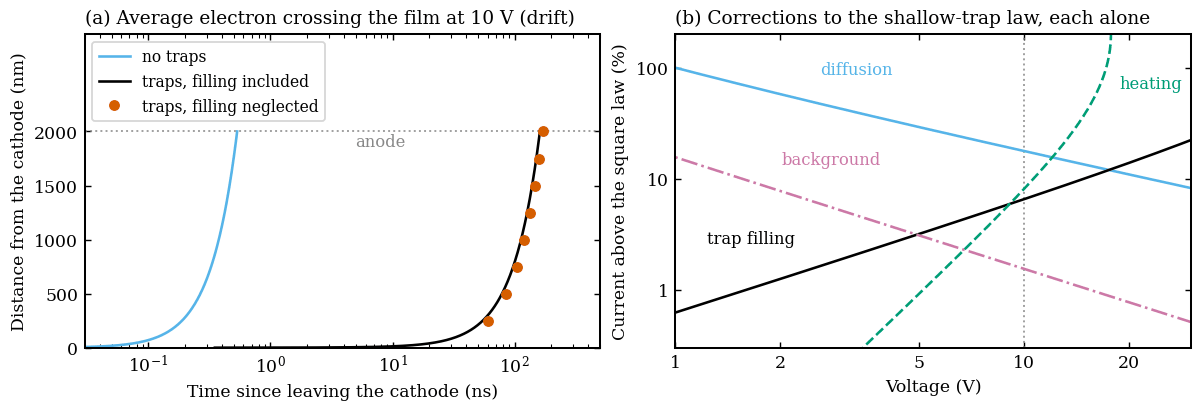

Modelled oxide diode, 2000 nm thick, held at 300 K except on the heating curve. One shallow trap level, with a release-to-capture ratio that doesn't depend on field.

Big effect first. In (a), compare the times at which the blue and black curves reach the anode line: their ratio is about 300. The charge stored in the film is set almost entirely by voltage and thickness, so a crossing 300 times slower means a current about 300 times smaller. Everything in (b) is a correction to that already reduced current, and at 10 V each one alone stays below 20%.

What catches my eye is the dashed heating curve. At 5 V it is down near 1%, level with nothing important. Then it crosses the other three in turn and stands upright before 20 V. Why a wall, and why there?

Try feedback. Warming frees trapped electrons, which raises the current, which raises the power. Write the current as the cold square-law value times $e^{h}$, where $h$ is proportional to the temperature rise. The cold power goes as $V\cdot V^2$, so at voltage $V$

$$h = cV^3e^{h}, \qquad\text{or}\qquad h\,e^{-h}=cV^3,$$

with $c$ a constant. The left side of the second form can't exceed $1/e\approx0.37$, reached at $h=1$. At a higher fixed voltage there is no steady temperature on this branch.

One reading fixes $c$. At 5 V the dashed curve is at about 0.9%, so $cV^3\approx0.009$. The limit then comes at

$$V\approx 5\ \text{V}\times\left(\frac{0.37}{0.009}\right)^{1/3}\approx 17\ \text{V}.$$

The drawn curve turns vertical slightly to the right of that. The direction of the miss makes sense: thermal release depends on $1/T$, so its exponent grows a little more slowly than my straight line in temperature.

So the wall is thermal runaway, and it can be predicted from a correction of less than one percent at 5 V.

How hot is the film by then? For a trap 0.25 eV deep, with the band density of states growing as $T^{3/2}$,

$$\frac{dh}{dT}\approx\frac{0.25/0.02585+1.5}{300\ \text{K}}\approx0.037\ \text{K}^{-1}.$$

So $h=1$ needs only about 27 K of warming. Nothing has to glow.

The wall's position belongs to this pad: 50 µm radius, on a substrate conducting 0.01 W/(cm K), with the band mobility held fixed. The temperature rise is proportional to radius at a given power density, so halving the radius moves the wall up by $2^{1/3}$, only about 26%.

Ranges, then, for steady operation:

- **From 1 V to the blue–dashed crossing, just right of the dotted line:** diffusion is the largest correction. At the left edge it doubles the current, so there it is hardly a correction at all.
- **From that crossing to the wall:** heating leads.
- **Background electrons:** never in first place. By 10 V they are negligible beside the rest.
- **Trap filling:** never in first place either. Look where the black curve finally overtakes the blue one: practically at the wall.

That last coincidence is a nuisance, since filling is the correction that would give the traps away. Could a pulse get past the wall? At 18 V the cold square law gives about 1.3 A/cm², hence 23 W/cm². For 1 µs that is $2.3\times10^{-5}$ J/cm². With a typical solid's heat capacity, 2 J/(cm³ K), the film alone stores $4\times10^{-4}$ J/cm² per kelvin. Warming: about 0.06 K, even if no heat leaves the film.

And 1 µs is long enough for the electrons. The black curve in (a) ends below 0.2 µs at 10 V, and the crossing gets shorter as the voltage rises. Provided capture and release keep pace, microsecond pulses with long pauses take the dashed curve out of the contest and leave filling as the largest of the remaining three above about 18 V.